Appendix: Direction cosine matrix elements and line strengths of a symmetric top

A.1 Premises and conventions

The molecule is a rigid symmetric top in a fixed vibronic state. Its figure axis is the body axis z, and its body axes x, y, z arise from the space axes X, Y, Z through the Euler angles φ, θ, χ, that is, through the rotation

R(φ,θ,χ) = exp(−iφ j_Z) exp(−iθ j_Y) exp(−iχ j_Z),

with angular momenta in units of ħ. Its matrix elements between standard states (Condon–Shortley phases) are

D^J_{MK} = ⟨JM|R|JK⟩ = exp(−iMφ) d^J_{MK}(θ) exp(−iKχ).

The rotational functions are

|JKM⟩ = √[(2J+1)/8π²] (D^J_{MK})*, (A1)

with volume element sin θ dθ dφ dχ. The operators −i∂/∂φ and −i∂/∂χ give M, the projection on Z, and K, the signed projection on z. J, K and M are integers with |K|, |M| ≤ J. Unprimed quantum numbers denote the initial state and primed ones the final state.

A vector has the spherical components v_0 = v_z and v_{±1} = ∓(v_x ± i v_y)/√2 in the body frame, and components V_p of the same form in the space frame. The index p = 0, ±1 refers to space axes and q = 0, ±1 to body axes. The direction cosine Φ_Fg is the cosine of the angle between space axis F and body axis g, so that V_F = Σ_g Φ_Fg v_g.

A.2 Direction cosines as rotation matrices

Let e_0 = e_Z and e_{±1} = ∓(e_X ± i e_Y)/√2. These three vectors transform under rotations as the states |1,q⟩, so the corresponding body vectors are

e′_q = Σ_p e_p D^1_{pq}.

The components are V_p = e_p·V and v_q = e′_q·V, with the dot product taken without complex conjugation. Hence v_q = Σ_p D^1_{pq} V_p. Since D^1 is unitary, the inverse relation is

V_p = Σ_q Φ_pq v_q, Φ_pq = (D^1_{pq})*. (A2)

The matrix Φ_pq contains the direction cosines in spherical form. In particular Φ_00 = Φ_Zz = cos θ.

A.3 Factorisation

Consider two auxiliary, mutually commuting angular momenta: a with quantum number 1, and b with quantum number J. Write the real coupling coefficients as

C(q,K;J′) = ⟨1 q; J K | J′ K′⟩, K′ = K + q.

Because a and b commute, the rotation generated by a + b is the product of the separate rotations. Its matrix element between product states is therefore D^1_{pq} D^J_{MK}. Inserting the complete set of coupled states on both sides of the rotation, and using that a rotation does not change J′, gives

D^1_{pq} D^J_{MK} = Σ_J′ C(p,M;J′) C(q,K;J′) D^J′_{M+p,K+q}. (A3)

The sum runs over J′ = J+1, J, J−1 for J ≥ 1, and over J′ = 1 for J = 0.

Take the complex conjugate of (A3), multiply by D^J′_{M′K′} and integrate over the angles. The orthogonality theorem for rotation matrices selects one term, whose integral is 8π²/(2J′+1). The two normalisation factors from (A1) contribute √[(2J+1)(2J′+1)]/8π². The result is

⟨J′K′M′|Φ_pq|JKM⟩ = √[(2J+1)/(2J′+1)] × C(q,K;J′) × C(p,M;J′), (A4)

with K′ = K + q and M′ = M + p; all other elements vanish. The first factor depends on J and J′. The second contains the body projection K, and the third the space projection M. Factors that depend on J and J′ alone may be moved between the three parts without changing their product.

In terms of 3j symbols, written (J 1 J′; K q −K′) with the upper row before the semicolon, the same result reads

⟨J′K′M′|Φ_pq|JKM⟩ = (−1)^(M′−K′) √[(2J+1)(2J′+1)] (J 1 J′; K q −K′)(J 1 J′; M p −M′). (A5)

This follows because each coupling coefficient is √(2J′+1) times a 3j symbol and a phase. The phases that depend on J and J′ occur twice and cancel.

A.4 Sum over spatial orientations

Define the line strength for a body component q as

S_q(J,K→J′,K′) = Σ_{M,M′,p} |⟨J′K′M′|Φ_pq|JKM⟩|².

For fixed J′ and M′, normalisation of the coupled state gives Σ_{p,M} C(p,M;J′)² = 1. The remaining sum over M′ gives 2J′+1, which cancels the denominator in the square of (A4). Thus

S_q = (2J+1) C(q,K;J′)² = (2J+1)(2J′+1) (J 1 J′; K q −K′)². (A6)

The passage from the Cartesian components F = X, Y, Z to p = 0, ±1 is unitary. For a dipole along z, the sum over F of |⟨J′K′M′|Φ_Fz|JKM⟩|² therefore equals the sum over p with q = 0, and S_0 is its line strength.

For a unit dipole along x or y, the components v_{+1} and v_{−1} each have modulus 1/√2. A given final K′ selects one of them, so the strength of that transition is S_{±1}/2.

A.5 The coupling coefficients from two moments

The squares C² follow from the operator

X = a·b = a_z b_z + ½(a₊b₋ + a₋b₊).

Since (a+b)² = a² + b² + 2X, a coupled state with quantum number J′ has the eigenvalue

X = ½[J′(J′+1) − J(J+1) − 2].

This equals J for J′ = J+1, −1 for J′ = J, and −(J+1) for J′ = J−1. For J ≥ 1 the three values are distinct. The projector on each J′ is then a quadratic polynomial in X which equals one at the chosen eigenvalue and zero at the other two:

P_{J+1} = (X+1)(X+J+1)/[(J+1)(2J+1)],
P_J = −(X−J)(X+J+1)/[J(J+1)],
P_{J−1} = (X−J)(X+1)/[J(2J+1)]. (A7)

The expectation value of P_J′ in the product state |1,q⟩|J,K⟩ is C(q,K;J′)². It requires the mean values of X and X² in that state.

Parallel case, q = 0. Here a_z gives zero and a_±|1,0⟩ = √2|1,±1⟩. Therefore

X|1,0⟩|J,K⟩ = (1/√2) √[J(J+1)−K(K−1)] |1,1⟩|J,K−1⟩ + (1/√2) √[J(J+1)−K(K+1)] |1,−1⟩|J,K+1⟩.

Both terms are orthogonal to the initial product state, so ⟨X⟩ = 0. As X is Hermitian, ⟨X²⟩ is the squared norm of the right-hand side:

⟨X²⟩ = ½[J(J+1)−K(K−1)] + ½[J(J+1)−K(K+1)] = J(J+1) − K².

Insertion in (A7) gives

C(0,K;J+1)² = [J(J+1)−K²+J+1]/[(J+1)(2J+1)] = [(J+1)²−K²]/[(J+1)(2J+1)],
C(0,K;J)² = −[J(J+1)−K²−J(J+1)]/[J(J+1)] = K²/[J(J+1)],
C(0,K;J−1)² = [J(J+1)−K²−J]/[J(2J+1)] = (J²−K²)/[J(2J+1)]. (A8)

Perpendicular case, q = +1. Now a_z gives one, a₊ gives zero and a₋|1,1⟩ = √2|1,0⟩, so

X|1,1⟩|J,K⟩ = K|1,1⟩|J,K⟩ + (1/√2) √[J(J+1)−K(K+1)] |1,0⟩|J,K+1⟩.

It follows that ⟨X⟩ = K and ⟨X²⟩ = K² + ½[J(J+1)−K(K+1)]. Insertion in (A7) and factorisation of the numerators yield

C(1,K;J+1)² = (J+K+1)(J+K+2)/[2(J+1)(2J+1)],
C(1,K;J)² = (J−K)(J+K+1)/[2J(J+1)],
C(1,K;J−1)² = (J−K)(J−K−1)/[2J(2J+1)]. (A9)

The squared 3j symbol does not change when all its projections change sign. The case q = −1 therefore follows from (A9) on replacing K by −K.

For J = 0 the sole coupled state has J′ = 1, so its squared coefficient is one. The first lines of (A8) and (A9) give this value at J = K = 0.

A.6 Line strengths

Multiplication of (A8) by 2J+1, as (A6) requires, gives the strengths for a dipole along the figure axis, with K′ = K:

S_R = [(J+1)² − K²]/(J+1) for J → J+1,
S_Q = (2J+1)K²/[J(J+1)] for J → J, J ≥ 1,
S_P = (J² − K²)/J for J → J−1, J ≥ 1. (A10)

Multiplication of (A9) by 2J+1 gives the strengths for q = +1, with K′ = K+1:

S_R = (J+K+1)(J+K+2)/[2(J+1)],
S_Q = (2J+1)(J−K)(J+K+1)/[2J(J+1)],
S_P = (J−K)(J−K−1)/(2J). (A11)

These expressions refer to one signed value of K. For a parallel dipole and K ≠ 0, the states K and −K have equal strengths and are not connected with each other. The strength summed over both signs is therefore twice (A10).

The three squared coefficients for a given q and K add up to one, because the product state is normalised. Hence S_P + S_Q + S_R = 2J+1. Moreover, replacing J by J+1 in the S_P of (A10) reproduces S_R, so absorption and emission between the same two levels have the same strength.

K runs from 0 to J in the plot of the parallel line strengths (A10), with J = 9 held fixed; the curves have physical meaning only at integer K. With increasing K, strength passes from the R and P lines to the Q line, which is absent at K = 0 and the strongest of the three at K = J. There S_P vanishes, while S_R keeps the value 1.9.

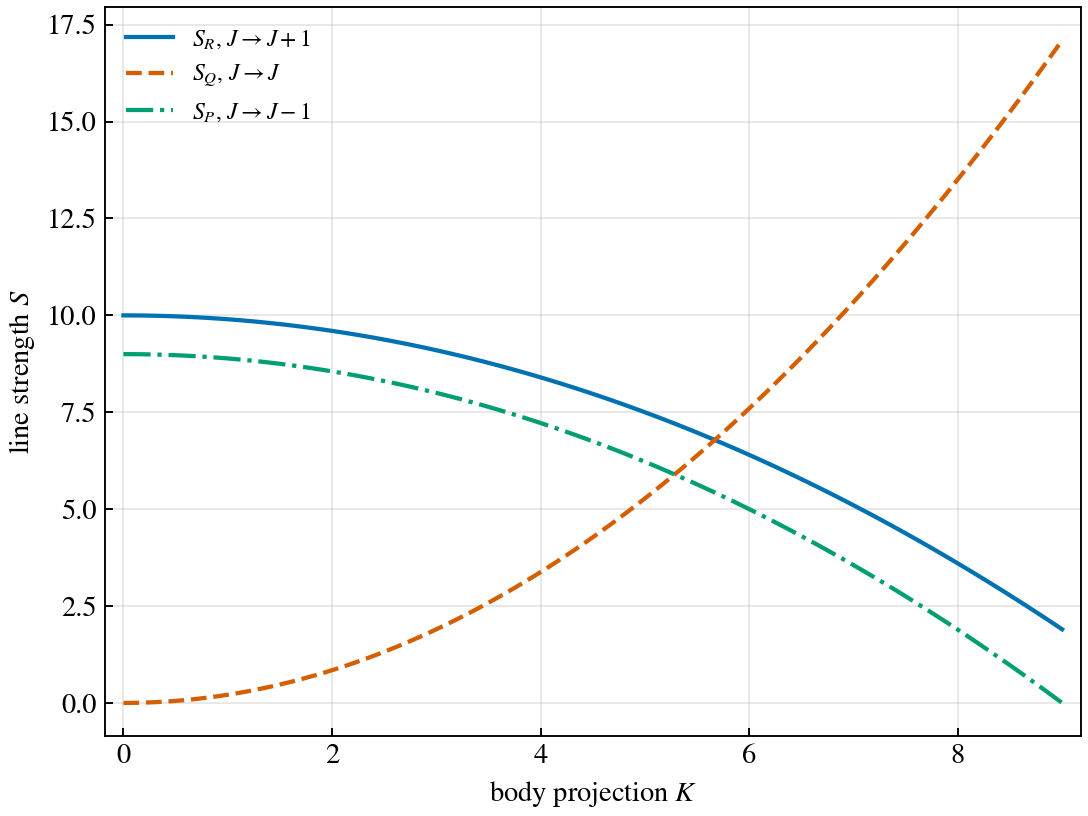

The individual matrix elements of Φ_Zz follow from (A4) and (A8), the latter used once with K and once with M:

|⟨J+1,K,M|Φ_Zz|J,K,M⟩| = √{[(J+1)²−K²][(J+1)²−M²]} / {(J+1)√[(2J+1)(2J+3)]},
|⟨J,K,M|Φ_Zz|J,K,M⟩| = |KM|/[J(J+1)]. (A12)

A.7 The linear rotor

Let a linear molecule have no angular momentum about its axis. Then K = 0, and (A10) reduces to

S_R = J+1, S_Q = 0, S_P = J. (A13)

A separate calculation confirms S_R. For K = 0 the functions (A1) are spherical harmonics of the axis direction n, apart from the normalisation of the angle χ. Writing each squared matrix element as a double integral over n and n′, and summing over F, M and M′ with the addition theorem, gives

S = [(2J+1)(2J′+1)/16π²] ∫∫ (n·n′) P_J(n·n′) P_J′(n·n′) dn dn′
= ½(2J+1)(2J′+1) ∫ u P_J(u) P_J′(u) du, −1 ≤ u ≤ 1,

where P_J(u) is a Legendre polynomial. The recurrence (2J+1)uP_J = (J+1)P_{J+1} + JP_{J−1} and the norm ∫P_{J+1}² du = 2/(2J+3) then give S = J+1 for J′ = J+1.

A.8 Numerical illustration: OCS

OCS is represented by a rigid linear rotor with K = 0, an assumed rotational constant B̃ = 0.2 cm⁻¹ and an assumed axial dipole moment μ = 0.7 D. The numerical results below belong to this model. Its levels are E_J = hcB̃J(J+1), so the line between J and J+1 has the wavenumber 2B̃(J+1) and the angular frequency ω = 4πcB̃(J+1).

For the pair J = 9 and J+1 = 10, the wavenumber is 4 cm⁻¹. Equation (A13) gives S = 10, and the dipole strength summed over all orientations is μ²S = 4.90 D².

For spontaneous electric-dipole emission in free space, the golden rule gives the rate from the upper to the lower level. The squared matrix elements are summed over the final M and averaged over the 2J+3 initial orientations:

A = ω³μ²S/[3πε₀ħc³(2J+3)] = ω³μ²(J+1)/[3πε₀ħc³(2J+3)].

The orientation factor S/(2J+3) is 0.476, and the emission rate of the model is A = 4.68 × 10⁻⁶ s⁻¹.